# Transient nucleation flux: the double-exponential law

**Result.** For a vapour whose supersaturation is switched on at $t=0$, the flux of clusters past a size $n$ beyond the critical region is
$$J(n,t)=J_s\exp\!\left[-e^{-(t-t_i(n))/\tau}\right],\qquad \tau=\frac{1}{2\pi Z^2k_*}.$$

## 1. Premises and conventions

- A cluster of $n$ molecules is a sphere of radius $R$, with $n=4\pi R^3/(3\Omega)$. $\Omega$ is the molecular volume and $\sigma$ the surface energy.
- $T$, the vapour pressure $p$ and the supersaturation ratio $S>1$ stay constant for $t>0$.
- Work of formation: $W(n)=-n\,kT\ln S+4\pi R^2\sigma$.
- Clusters gain and lose single molecules. Growth is surface-limited with unit sticking, so the attachment rate is $k_+=4\pi R^2p/\sqrt{2\pi mkT}\propto n^{2/3}$.
- Reference distribution: $N_{eq}(n)=N_1e^{-W(n)/kT}$, with $N_1=p/kT$. Detachment follows from detailed balance, $k_+(n)N_{eq}(n)=k_-(n+1)N_{eq}(n+1)$.
- An asterisk marks the critical size. Let $w=W_*/kT$. The limit taken is $w\gg1$ and $\ln S\ll1$, so that $n$ may be treated as continuous.
- With $f(n,t)$ the cluster density and $\varphi=f/N_{eq}$: $\varphi=0$ at $t=0$; for $t>0$, $\varphi=1$ at the small-size edge, placed at $R=0$, and $\varphi\to0$ as $n\to\infty$.

## 2. Scaled equation

The net flux between neighbouring sizes is
$$J=k_+(n)f(n)-k_-(n+1)f(n+1)=k_+N_{eq}[\varphi(n)-\varphi(n+1)]\to-k_+N_{eq}\,\partial_n\varphi .$$
Insert this in $\partial_tf=-\partial_nJ$ and divide by $N_{eq}$:
$$\partial_t\varphi=\dot n\,\partial_n\varphi+\partial_n(k_+\partial_n\varphi),\qquad \dot n=-k_+\frac{W'(n)}{kT}.\tag{1}$$

Setting $W'=0$ gives $R_*=2\sigma\Omega/(kT\ln S)$. With $r=R/R_*$, $n=n_*r^3$,
$$\frac{W}{kT}=w(3r^2-2r^3),\qquad w=\frac{4\pi R_*^2\sigma}{3kT}=\frac{n_*\ln S}{2}.$$
The Zeldovich factor is defined by $Z^2=-W''(n_*)/(2\pi kT)$. Differentiating $3(n/n_*)^{2/3}-2n/n_*$ twice gives
$$Z^2=\frac{w}{3\pi n_*^2},\qquad \tau=\frac1{2\pi Z^2k_*}=\frac{3n_*^2}{2k_*w}.$$
Since $W'/kT=(2w/n_*)(1/r-1)$ and $k_+=k_*r^2$, the drift becomes
$$\tau\dot r=\frac{\tau\dot n}{3n_*r^2}=1-\frac1r .$$
Linearised at $r=1$ this is $\tau\dot r=r-1$: $1/\tau$ is the rate at which drift carries clusters away from the critical size.

For the second term of (1), $k_+\partial_n\varphi=k_*\partial_r\varphi/(3n_*)$. With $\theta=t/\tau$,
$$\partial_\theta\varphi=\left(1-\frac1r\right)\partial_r\varphi+\frac{1}{2X^2r^2}\,\partial_r^2\varphi,\qquad X=\sqrt{3w}\gg1.\tag{2}$$

Equation (2) is a Kolmogorov backward equation: $\varphi(r,\theta)$ is the probability that a cluster starting at $r$ has dissolved by time $\theta$.

## 3. Below the critical size

For $r<1$, outside the critical region, drop the term in $1/X^2$. Then $\varphi$ is constant along $dr/d\theta=(1-r)/r$. The boundary value 1 enters at $r=0$ and advances as a step, which reaches $r$ at
$$\theta_L(r)=\int_0^r\frac{r'\,dr'}{1-r'}=-r-\ln(1-r).\tag{3}$$

*Spread of the step.* In time $d\theta$ the random displacement has variance $d\theta/(X^2r^2)$. A displacement $\delta r$ shifts the dissolution time by $\delta r\,r/(1-r)$. To leading order the variance of that time is therefore
$$\frac1{X^2}\int_0^r\frac{r'\,dr'}{(1-r')^3}=\frac{r^2}{2X^2(1-r)^2}.$$
At $1-r=b/X$ it is at most $1/(2b^2)$, which vanishes for $b\gg1$. This small-noise estimate needs $r\gg1/X$; the drift time left below $r\sim1/X$ is about $r^2/2\sim1/X^2$, which also vanishes.

## 4. Critical region

Put $r=1+x/X$ with $x=O(1)$. At leading order (2) becomes
$$\partial_\theta\varphi=x\,\partial_x\varphi+\tfrac12\partial_x^2\varphi.\tag{4}$$
Let the step stand at $x=-b$ at time $\theta_1$, with $1\ll b\ll X$. The solution of (4) is
$$\varphi=\frac12\,\mathrm{erfc}\!\left[\frac{x+b\,e^{-(\theta-\theta_1)}}{\sqrt{1-e^{-2(\theta-\theta_1)}}}\right].$$
It satisfies (4) by substitution, and it tends to 1 for $x<-b$ and to 0 for $x>-b$ as $\theta\to\theta_1$.

From (3), $\theta_1=\theta_L(1-b/X)=\ln X-\ln b-1+b/X$. Hence
$$b\,e^{\theta_1}=X e^{-1+b/X}\to\frac Xe .$$
Define $y=(X/e)e^{-\theta}$. At fixed $y$ the numerator tends to $x+y$, and $e^{-2(\theta-\theta_1)}\to(y/b)^2\to0$. The spread of $\theta_1$, of order $1/b$, changes $y$ by a relative amount of order $1/b$ and drops out too. So
$$\varphi=\tfrac12\,\mathrm{erfc}(x+y).\tag{5}$$
The matching point $b$ has disappeared.

*Flux.* Here $N_{eq}=N_{eq}(n_*)e^{x^2}$ and
$$J=-\frac{k_*N_{eq}}{3n_*}\,X\,\partial_x\varphi=\frac{k_*N_{eq}(n_*)X}{3\sqrt\pi\,n_*}\,e^{x^2-(x+y)^2}.$$
Because $X/(3\sqrt\pi\,n_*)=Z$,
$$J=J_s\,e^{-2xy-y^2},\qquad J_s=Zk_*N_1e^{-w}.\tag{6}$$

At $x=0$ this is $J_s\exp(-y^2)$, with $y^2\propto e^{-2t/\tau}$. For $x\gg1$ the flux rises when $2xy=O(1)$; then $y^2=O(1/x^2)$ vanishes and
$$J\to J_s\exp(-2xy),\qquad y\propto e^{-t/\tau}.\tag{7}$$
The double exponential with time constant $\tau$ thus belongs to sizes beyond the critical region, not to $n_*$ itself.

## 5. Growth beyond the critical region

Written with $f$, the flux is $J=\dot nf-k_+\partial_nf$. The ratio of the second term to the first has magnitude
$$\frac{|\partial_r\ln f|}{2X^2r(r-1)}.$$
During the rise of $J$, (7) gives $\partial_r\ln f=O(1/(r-1))$ near the critical region. The ratio is then of order $1/[X^2(r-1)^2]$, which vanishes for $r-1\gg1/X$. There $f=J/\dot n$, and $\partial_tf=-\partial_nJ$ becomes
$$\partial_\theta J+\left(1-\frac1r\right)\partial_rJ=0 .$$
$J$ therefore depends on $\theta-r-\ln(r-1)$ alone. As $r\to1^+$ it must join (7), where
$$2xy=2X(r-1)\frac Xe e^{-\theta}=6w(r-1)e^{-1-\theta}.$$
The function that does so is
$$\boxed{J(r,t)=J_s\exp\!\left[-e^{-(t-t_i)/\tau}\right],\quad \frac{t_i}{\tau}=\ln\frac{6W_*}{kT}+\ln(r-1)+r-2}\tag{8}$$
The barrier enters $t_i$ as $\tau\ln(W_*/kT)$; the $r$-dependent terms are the deterministic growth time.

Growth beyond the critical region carries the rise of the flux to larger sizes, as plotted here from (8) for three sizes $r>1$ at a fixed barrier $w=$ 36.0, together with the flux at the critical size, $r=1$, from (6). Beyond the critical region the curves have one shape and are only shifted in time. At $r=1$ the flux rises earlier and more steeply.

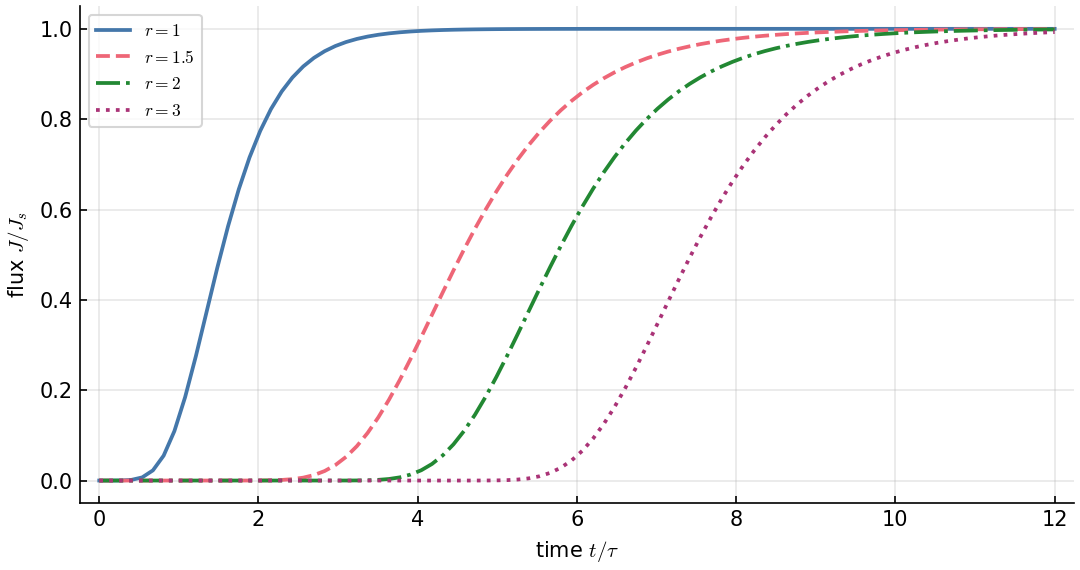

## 6. Number of clusters and lag

The number density of clusters that have passed $r$ is $N=\int_0^tJ\,dt'$. Substitute $u=e^{-(t'-t_i)/\tau}$, $dt'=-\tau\,du/u$:
$$N=J_s\tau\left[E_1\!\left(e^{-(t-t_i)/\tau}\right)-E_1\!\left(e^{t_i/\tau}\right)\right],\qquad E_1(z)=\int_z^\infty\frac{e^{-u}}u\,du .$$
Since $e^{t_i/\tau}=6w(r-1)e^{r-2}\gg1$ and $E_1(z)<e^{-z}/z$, the second term vanishes in the limit:
$$\boxed{N=J_s\tau\,E_1\!\left(e^{-(t-t_i)/\tau}\right)}\tag{9}$$
For small $z$, $E_1(z)\to-\gamma_E-\ln z$, with Euler's constant $\gamma_E=$ 0.5772. At late times
$$N\to J_s(t-t_{lag}),\qquad t_{lag}=t_i+\gamma_E\tau .\tag{10}$$

## 7. Check of the lag without matching

Let $\Lambda(r)=\int_0^\infty(1-J/J_s)\,d\theta$ be the scaled lag, $g(r)=3r^2-2r^3$, and let $s$ mark the steady state of (2).

1. In the steady state $\partial_r\varphi_s\propto e^{wg}$, so $\varphi_s=\int_r^\infty e^{wg}dr'\big/\int_0^\infty e^{wg}dr'$.
2. Integrating $\partial_tf=-\partial_nJ$ over all time gives $f_s=J_s\tau\,d\Lambda/dn$, hence
$$\Lambda'(r)=6w\,r^2e^{-wg(r)}\int_r^\infty e^{wg(r')}dr'.$$
3. Integrate $(J-J_s)/(k_+N_{eq})=-\partial_n(\varphi-\varphi_s)$ over time and size. Both ends hold $\varphi=\varphi_s$, so $\int_0^\infty\Lambda\,e^{wg}dr=0$: the average of $\Lambda$ with weight $-\varphi_s'$ is zero.
4. Subtracting this average from $\Lambda(r)$ and exchanging the order of integration,
$$\Lambda(r)=\int_0^r(1-\varphi_s)\Lambda'dr'-\int_r^\infty\varphi_s\Lambda'dr'.\tag{11}$$

At $r=2$, $\varphi_s$ carries the factor $e^{-5w}$ and the last integral is dropped. The first is evaluated below.

## 8. Illustration: a nucleation pulse

A model vapour at 300 K is held at $S=$ 1.4 for a pulse of 20 µs. Assumed parameters: saturation pressure 1000 Pa, surface energy 0.012 J/m², molecular volume 0.1 nm³ and molecular mass 100 amu.

After the pulse, $S$ is lowered at the same temperature to 1.18, the square root of its former value. As $R_*\propto1/\ln S$, the critical radius doubles. By the drift law, clusters that have passed $r=2$ then grow and smaller ones dissolve. The count needed is $N$ at $r=2$ at the end of the pulse.

| Quantity | Formula | Value |
|---|---|---|
| Critical radius | $2\sigma\Omega/(kT\ln S)$ | 1.72 nm |
| Critical size $n_*$ | $4\pi R_*^3/(3\Omega)$ | 214 |
| Barrier $w$ | $4\pi R_*^2\sigma/(3kT)$ | 36.0 |
| Attachment rate $k_*$ | $4\pi R_*^2Sp_{sat}/\sqrt{2\pi mkT}$ | 7.94 × 10⁸ s⁻¹ |
| Zeldovich factor $Z$ | $\sqrt{w/(3\pi)}/n_*$ | 0.00913 |
| Time constant $\tau$ | $1/(2\pi Z^2k_*)$ | 2.40 µs |
| Steady flux $J_s$ | $Zk_*N_1e^{-w}$ | 5.74 × 10⁸ cm⁻³ s⁻¹ |
| $t_i$ at $r=2$ | $\tau\ln(6w)$ | 12.9 µs |
| Lag at $r=2$ | $t_i+\gamma_E\tau$ | 14.3 µs |

*Lag check.* For this $w$, (11) gives $\Lambda(2)=$ 5.99, and (10) gives $t_{lag}/\tau=$ 5.95. The two agree to within one part in twenty.

*Yield.* At the end of the pulse the argument of $E_1$ is 0.0525, and (9) gives
$$N=J_s\tau E_1=\text{3340 cm}^{-3}.$$
The steady-state estimate $J_st$ would give 1.15 × 10⁴ cm⁻³. The transient leaves a fraction 0.291 of it.

*Vapour depletion.* Since $\tau\dot r<1$, a counted droplet has $r<2+t/\tau$ at the end of the pulse. The counted droplets together hold less than a millionth of the vapour molecules, consistent with the constant $S$ assumed for the pulse.